Decay of an electron spin grating in a GaAs quantum well

Problem

Two simultaneous pump pulses of vacuum wavelength λ = 820 nm and orthogonal linear polarisations cross at the full external angle θ on a GaAs quantum well. They travel in the xz plane, symmetrically about the growth axis z. A delayed, circularly polarised probe of the same wavelength arrives along z. The detector records the power in one first diffraction order, with no reference field (homodyne detection). Made-up readings of its 1/e decay time are t_d = 34.6, 24.7, 16.8 and 11.5 ps at θ = 3°, 6°, 9° and 12°.

(a) Derive the dependence of t_d on θ.
(b) Find the spin diffusion coefficient D, the lifetime τ and the diffusion length.
(c) Assume a well width L = 10 nm and initial modulation amplitudes Δn = 0.004 and Δκ = 0.003 of the refractive index and extinction coefficient. Find the diffraction efficiency at t = 0 and at t = 50 ps for θ = 9°.

Use the following model, to which the results belong. The pulses are instantaneous and absorption is linear. Circular light σ± creates electrons of spin ∓1/2 along z, and the holes are unpolarised. Electrons flip their spin at the rate 1/(2τ_s) and recombine at the rate 1/τ_r. These rates and D are constants, and spin precession is left out.

Solution

Why the period contains no refractive index. With k = 2π/λ, the pumps have in-plane wave vectors ±k sin(θ/2). Refraction at a planar surface conserves these components, so their difference inside the well is

q = 2k sin(θ/2), and Λ = 2π/q = λ/[2 sin(θ/2)].

What crossed polarisations write. Take equal in-plane amplitudes E₀ and the time factor exp(−iωt). The in-plane field is

E = E₀[e_x exp(iqx/2) + e_y exp(−iqx/2)].

Projection on the σ± unit vectors (e_x ± i e_y)/√2 gives

|E±|² = E₀²(1 ∓ sin qx).

The sum is uniform, so the electron density N↑ + N↓ and the hole density are uniform. No space-charge field arises, and the transport equation needs no drift term. The difference writes a spin density s = N↑ − N↓ = s₀ sin qx.

What τ contains. Each flip changes s by two, so flips remove s at the rate 1/τ_s. Recombination removes it at 1/τ_r. Hence 1/τ = 1/τ_s + 1/τ_r, and the grating measures this sum.

Why there is a single exponential. Fick's law, j = −D ∂s/∂x, and the balance ∂s/∂t = −∂j/∂x − s/τ give

∂s/∂t = D ∂²s/∂x² − s/τ.

Inserting s = A(t) sin qx yields dA/dt = −(Dq² + 1/τ)A. The profile keeps its shape while its amplitude falls:

A(t) = s₀ exp(−Γt), with Γ = 1/τ + Dq².

Why Δn and Δκ add in squares. Let the probe see a complex index modulation (Δn + iΔκ) sin qx, with Δn and Δκ each proportional to A(t). Treat the well as a thin scalar screen whose unmodulated amplitude transmission T₀ is constant. Then

T(x) = T₀ exp(iφ sin qx), with φ = kL(Δn + iΔκ).

For |φ| ≪ 1, expansion to first order gives

T/T₀ = 1 + (φ/2)[exp(iqx) − exp(−iqx)].

The two diffracted orders have relative amplitudes ±φ/2. Define the efficiency η as the squared modulus of either:

η = |φ|²/4 = (πL/λ)²(Δn² + Δκ²).

The refractive and absorptive contributions are in quadrature, so no cross term appears.

Where the factor 2 comes from. The diffracted field follows A(t), and the power follows its square: η(t) = η(0) exp(−2Γt). The answer to (a) is therefore

R = 1/t_d = 2/τ + 2Dq², with q = (4π/λ) sin(θ/2).

A coherent reference field b added to the diffracted field a exp(−Γt) would contribute a cross term 2 Re(b*a) exp(−Γt) to the power. The single rate 2Γ thus rests on the premise b = 0.

Why several angles are needed. One reading fixes one combination of D and τ. A straight line of R against u = q² separates them. With ⟨ ⟩ denoting the mean over the four readings, the unweighted least-squares slope m and intercept R₀ are

m = Σ(u − ⟨u⟩)(R − ⟨R⟩)/Σ(u − ⟨u⟩)² = 24.12 μm²/ns,

R₀ = ⟨R⟩ − m⟨u⟩ = 24.93 ns⁻¹.

θ (°) | Λ (μm) | q² (μm⁻²) | R (ns⁻¹) | fitted R (ns⁻¹)
3 | 15.7 | 0.161 | 28.9 | 28.8
6 | 7.83 | 0.643 | 40.5 | 40.4
9 | 5.23 | 1.45 | 59.5 | 59.8
12 | 3.92 | 2.57 | 87.0 | 86.8

Each reading lies within 1% of the line. The answer to (b) is

D = m/2 = 121 cm²/s,
τ = 2/R₀ = 80.2 ps,
L_s = √(Dτ) = 0.984 μm.

Mistaking R for Γ would double D and halve τ, leaving L_s unchanged.

Which loss dominates. Diffusion and local decay contribute equally when Dq² = 1/τ, that is, at Λ = 2πL_s = 6.18 μm. Local decay is the larger term for the two longer periods, and diffusion for the two shorter ones.

The four readings of R are compared with the fitted line 2/τ + 2Dq² in a plot against q², with D = 121 cm²/s and τ = 80.2 ps. The horizontal line marks the local part 2/τ = 24.9 ns⁻¹, and the rise above it is due to diffusion. The two parts are equal at the vertical line, q² = 1/(Dτ) = 1.03 μm⁻², which falls between the second and third readings.

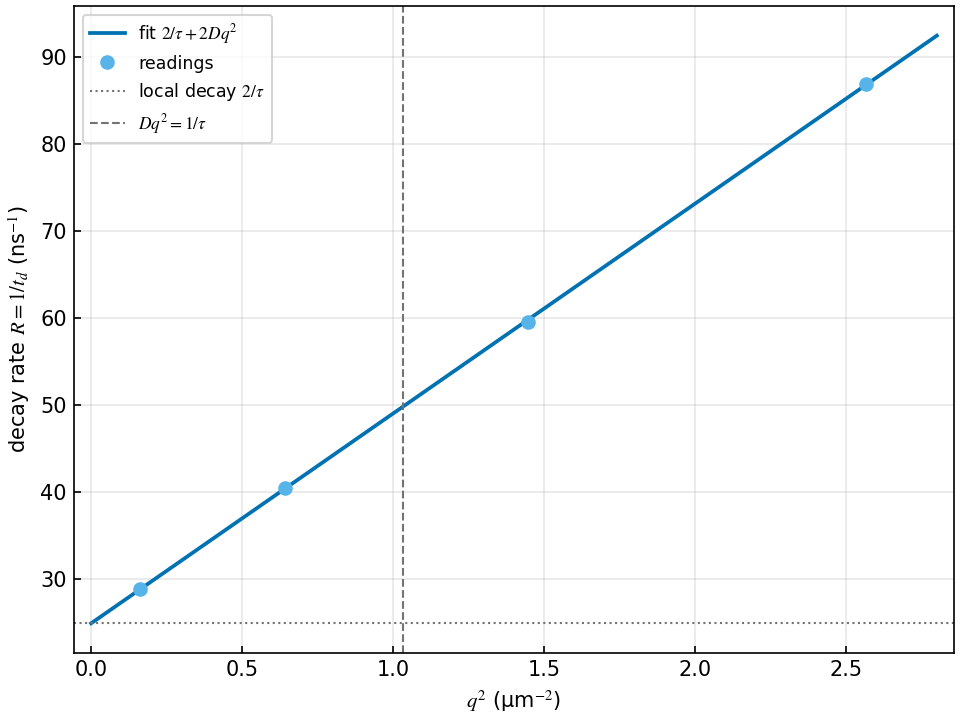

How large the signal is. For (c), the initial |φ| = 3.83 × 10⁻⁴ meets the premise |φ| ≪ 1, and

η(0) = (π × 10 nm/820 nm)² × (0.004² + 0.003²) = 3.67 × 10⁻⁸.

At θ = 9° the fitted rate is 2Γ = 59.8 ns⁻¹. After 50 ps the exponent is 2Γt = 2.99, so η = 1.85 × 10⁻⁹.